# Steady residual oxide in thermal atomic layer etching of silicon

A cycle oxidises silicon with O₂ and then removes oxide with HF and trimethylaluminium. The problems below find the oxide thickness that survives each cycle once the process has settled, how fast it settles, and how much silicon each cycle consumes.

**Conventions.** Cycles are numbered $n=0,1,2,\dots$ The oxide thickness is $y_n$ just before the oxidation of cycle $n$ and $x_n$ just after it. All thicknesses are measured normal to a flat, uniform surface.

**Model.**

- Oxidation adds a fixed amount $K$ to the squared oxide thickness. Problem 1 derives this from diffusion.
- The HF and trimethylaluminium exposures are treated together as one removal step. It takes away an oxide thickness $r$, or all the oxide if less than $r$ is present.
- The removal step neither oxidises nor etches silicon, and it leaves no other film behind.
- $K>0$ and $r>0$ are the same in every cycle.

## Problem 1. Where does the growth law come from?

O₂ dissolves at the outer oxide surface with fixed concentration $c_s$, diffuses through the oxide with diffusivity $D$, and is consumed at the silicon interface, where its concentration is zero. At each thickness the concentration profile has its steady, linear form. The oxide contains $N_{\rm ox}$ SiO₂ units per volume. Find the thickness after an oxidation time $t$ that starts from thickness $y$.

**Solution.** Let $u$ be the momentary thickness. The linear profile carries the flux $J=Dc_s/u$. By $\mathrm{Si}+\mathrm{O_2}\to\mathrm{SiO_2}$, each molecule that arrives makes one oxide unit, so

$$\frac{du}{dt}=\frac{J}{N_{\rm ox}}=\frac{Dc_s}{N_{\rm ox}\,u}.$$

Separating the variables and integrating from $y$ to $x$ gives

$$x^2-y^2=Bt,\qquad B=\frac{2Dc_s}{N_{\rm ox}}.$$

Hence $K=Bt$, and one oxidation step acts as

$$x_n=\sqrt{y_n^2+K}.$$

The thickness gained is

$$x_n-y_n=\frac{K}{x_n+y_n},$$

which falls as $y_n$ rises. Oxide left over from one cycle therefore slows the growth in the next.

## Problem 2. When does oxide survive the removal step?

Write the map from $y_n$ to $y_{n+1}$. Decide for which $K$ and $r$ a residual oxide persists.

**Solution.** Removal takes $r$ or whatever is there, so

$$y_{n+1}=\max\!\left(0,\ \sqrt{y_n^2+K}-r\right).$$

*Case $K>r^2$.* Here $x_n\ge\sqrt K>r$ for every $y_n\ge0$. The full amount $r$ is removed in each cycle, and some oxide remains even when the surface started bare. The map is then

$$y_{n+1}=f(y_n),\qquad f(y)=\sqrt{y^2+K}-r.$$

*Case $K\le r^2$.* For $y_n>0$,

$$(y_n+r)^2=y_n^2+2ry_n+r^2>y_n^2+K,$$

so $y_{n+1}<y_n$. The sequence decreases and is bounded below by zero, so it has a limit. Since the map is continuous, the limit is a fixed point. The inequality excludes a positive one, so $y_n\to0$ and $x_n\to\sqrt K$.

The condition for a lasting residual oxide is thus $K>r^2$: oxidation of a bare surface must grow more oxide than one removal step can take. Problems 3 to 7 assume it.

## Problem 3. What is the steady thickness?

Find the steady values $X$ after oxidation and $Y$ after removal.

**Solution.** In the steady state the oxide grown equals the oxide removed, so $X-Y=r$. The growth law gives $X^2-Y^2=K$. Dividing the second relation by the first yields $X+Y=K/r$. Half the sum and half the difference of these two linear relations are

$$\boxed{X=\frac{K+r^2}{2r},\qquad Y=\frac{K-r^2}{2r}}$$

Because $K>r^2$, $Y$ is positive, as the model requires. At the boundary $K=r^2$ the formulas give $Y=0$ and $X=r=\sqrt K$, which joins the other case of Problem 2 continuously.

## Problem 4. How does a small disturbance decay?

One cycle begins with residual oxide $Y+\delta_n$, where $\delta_n$ is small. Find $\delta_{n+1}$ to first order.

**Solution.** The derivative of the map is

$$f'(y)=\frac{y}{\sqrt{y^2+K}}.$$

At $y=Y$ the square root equals $X$, so $\delta_{n+1}=\lambda\,\delta_n$ with

$$\boxed{\lambda=\frac{Y}{X}=\frac{K-r^2}{K+r^2}}$$

Since $0<\lambda<1$, the disturbance shrinks without changing sign. The thickness after oxidation has the same multiplier, because $x_n=y_{n+1}+r$ differs from the next residual thickness by a constant.

The multiplier rises with $K/r^2$. A process that grows much more oxide on a bare surface than it can remove therefore settles slowly.

## Problem 5. Is the steady state reached from any starting oxide?

Problem 4 covers small disturbances. Show that $y_n\to Y$ for every $y_0\ge0$, and bound the error when the surface starts bare.

**Solution.** Subtract the steady relation from the map and rationalise the difference of square roots:

$$y_{n+1}-Y=x_n-X=\frac{y_n^2-Y^2}{x_n+X}=q_n\,(y_n-Y),\qquad q_n=\frac{y_n+Y}{x_n+X}.$$

Since $y_n<x_n$ and $0<Y<X$, we have $0<q_n<1$. The error keeps its sign and does not grow, so every $y_n$ stays at or below $M=\max(y_0,Y)$.

A bound on $q_n$ that stays away from 1 is still needed. The function $u/\sqrt{u^2+K}$ increases with $u$, because its derivative is $K/(u^2+K)^{3/2}$. Define

$$\rho=\frac{M}{\sqrt{M^2+K}}<1.$$

Then $y_n\le\rho x_n$ and $Y\le\rho X$. Adding these gives $q_n\le\rho$, and therefore

$$|y_n-Y|\le\rho^{\,n}\,|y_0-Y|\to0.$$

So $y_n\to Y$ and $x_n\to X$ from any initial oxide thickness. For a bare start $M=Y$ and $\rho=Y/X=\lambda$, which gives

$$0<Y-y_n\le Y\lambda^n.$$

## Problem 6. How much silicon is etched?

Silicon contains $N_{\rm Si}$ atoms per volume. Let $\varphi=N_{\rm ox}/N_{\rm Si}$. Find the silicon thickness consumed in one cycle and in the first $m$ cycles.

**Solution.** Each SiO₂ unit contains one silicon atom. Growing an oxide thickness $x_n-y_n$ therefore consumes the silicon thickness

$$s_n=\varphi\,(x_n-y_n).$$

Insert $x_n=y_{n+1}+r$ and add the cycles. The intermediate thicknesses cancel:

$$S_m=\sum_{n=0}^{m-1}s_n=\varphi\,(mr+y_m-y_0).$$

In the steady state each cycle consumes $\varphi r$, whatever the value of $K$. The start-up leaves a constant offset:

$$S_m-\varphi mr\to\varphi\,(Y-y_0).$$

For a bare start the offset is positive and equals the silicon stored in the residual oxide. A plot of consumed silicon against cycle number then approaches a line whose slope yields $r$ and whose intercept yields $Y$, if $\varphi$ is known.

## Problem 7. How sensitive is the residual oxide to drift?

Find the first-order change of $Y$ when $K$ or $r$ changes slightly.

**Solution.** Write $Y=K/(2r)-r/2$. Then

$$\frac{\partial Y}{\partial K}=\frac1{2r},\qquad
\frac{\partial Y}{\partial r}=-\frac{K+r^2}{2r^2}=-\frac Xr.$$

Since $X>r$, a small loss of removal per cycle raises the steady residual oxide by more than the loss itself. The accumulated oxide must thicken until growth has slowed to the new removal value.

## Problem 8. Apply the result to O₂, HF and trimethylaluminium

A model silicon process uses an oxidation time of 20 s. Its assumed parameters are $B=$ 0.05 nm²/s, $r=$ 0.5 nm and $\varphi=$ 0.45. The surface starts bare.

1. Find the steady oxide thicknesses, the multiplier and the silicon etched per cycle.
2. Follow the first five cycles.
3. Find the effect of a loss of 0.01 nm in the removal per cycle.

**Solution.**

*Part 1.* The oxidation adds $K=Bt=$ 1 nm² to the squared thickness. This exceeds $r^2=$ 0.250 nm², so residual oxide persists. The formulas give

- after oxidation, $X=$ 1.25 nm;
- after removal, $Y=$ 0.750 nm;
- multiplier per cycle, $\lambda=$ 0.600;
- silicon etched per steady cycle, $\varphi r=$ 0.225 nm.

*Part 2.* Repeated use of the map gives the following values.

| Cycle $n$ | $y_n$ (nm) | $x_n$ (nm) | Silicon consumed $s_n$ (nm) |
|---|---|---|---|
| 0 | 0 | 1 | 0.450 |
| 1 | 0.500 | 1.12 | 0.278 |
| 2 | 0.618 | 1.18 | 0.251 |
| 3 | 0.676 | 1.21 | 0.239 |
| 4 | 0.707 | 1.22 | 0.233 |

After these five cycles the residual oxide is $y_5=$ 0.725 nm. It lies 0.0254 nm below $Y$, within the bound $Y\lambda^5=$ 0.0583 nm. The silicon consumed so far is 1.45 nm, which agrees with $\varphi(5r+y_5)$.

*Part 3.* The first-order estimate for the rise in $Y$ is the loss multiplied by $X/r$, or 0.0250 nm. Direct use of the formula for $Y$ with the reduced removal gives 0.0254 nm.

## Problem 9. Choose a shorter oxidation

The process of Problem 8 has reached its steady state. The steady residual oxide is now to be lowered to $Y'=$ 0.1 nm by changing the oxidation time alone. The removal step and all purges together take 40 s per cycle. Find the new oxidation time and its effect on the etching.

**Solution.** Solve $Y'=(Bt'-r^2)/(2r)$ for the time:

$$t'=\frac{r^2+2rY'}{B}.$$

This gives $t'=$ 7 s. The new multiplier is 0.167, smaller than before, so small disturbances decay faster.

The steady silicon loss per cycle remains $\varphi r$, because $r$ has not changed. Each cycle is shorter, however, so the steady etch rate rises by the factor 1.28.

The changeover has a single cost in etched depth. By Problem 6, with $y_0=Y$ and final residual thickness $Y'$, the total silicon consumed falls short of $\varphi mr$ by an amount that tends to $\varphi(Y-Y')=$ 0.292 nm. During these cycles the removal step works through the surplus oxide.

The steady residual oxide vanishes at the oxidation time $r^2/B=$ 5 s. Below that time, Problem 2 applies with $K<r^2$: the steady silicon loss becomes $\varphi\sqrt{Bt}$ per cycle and falls as the oxidation is shortened. Above it, extra oxidation time thickens the residual oxide and leaves the steady silicon loss per cycle at $\varphi r$.

The steady thicknesses of the residual oxide and of the silicon consumed per cycle are plotted against oxidation time, with $B=$ 0.05 nm²/s, $r=$ 0.5 nm and $\varphi=$ 0.45 held fixed. Up to the marked time $r^2/B$ the silicon loss rises while no oxide remains. Beyond it the silicon loss is constant and the residual oxide grows linearly.

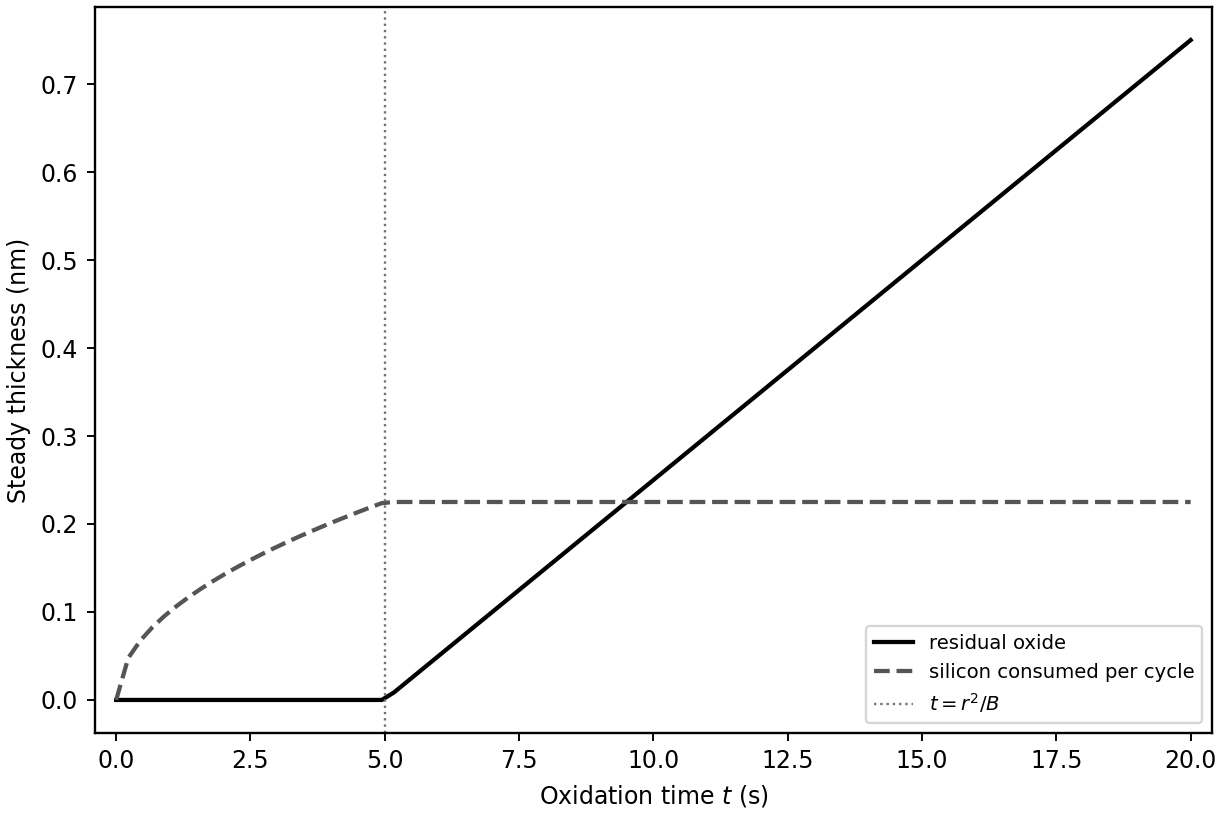

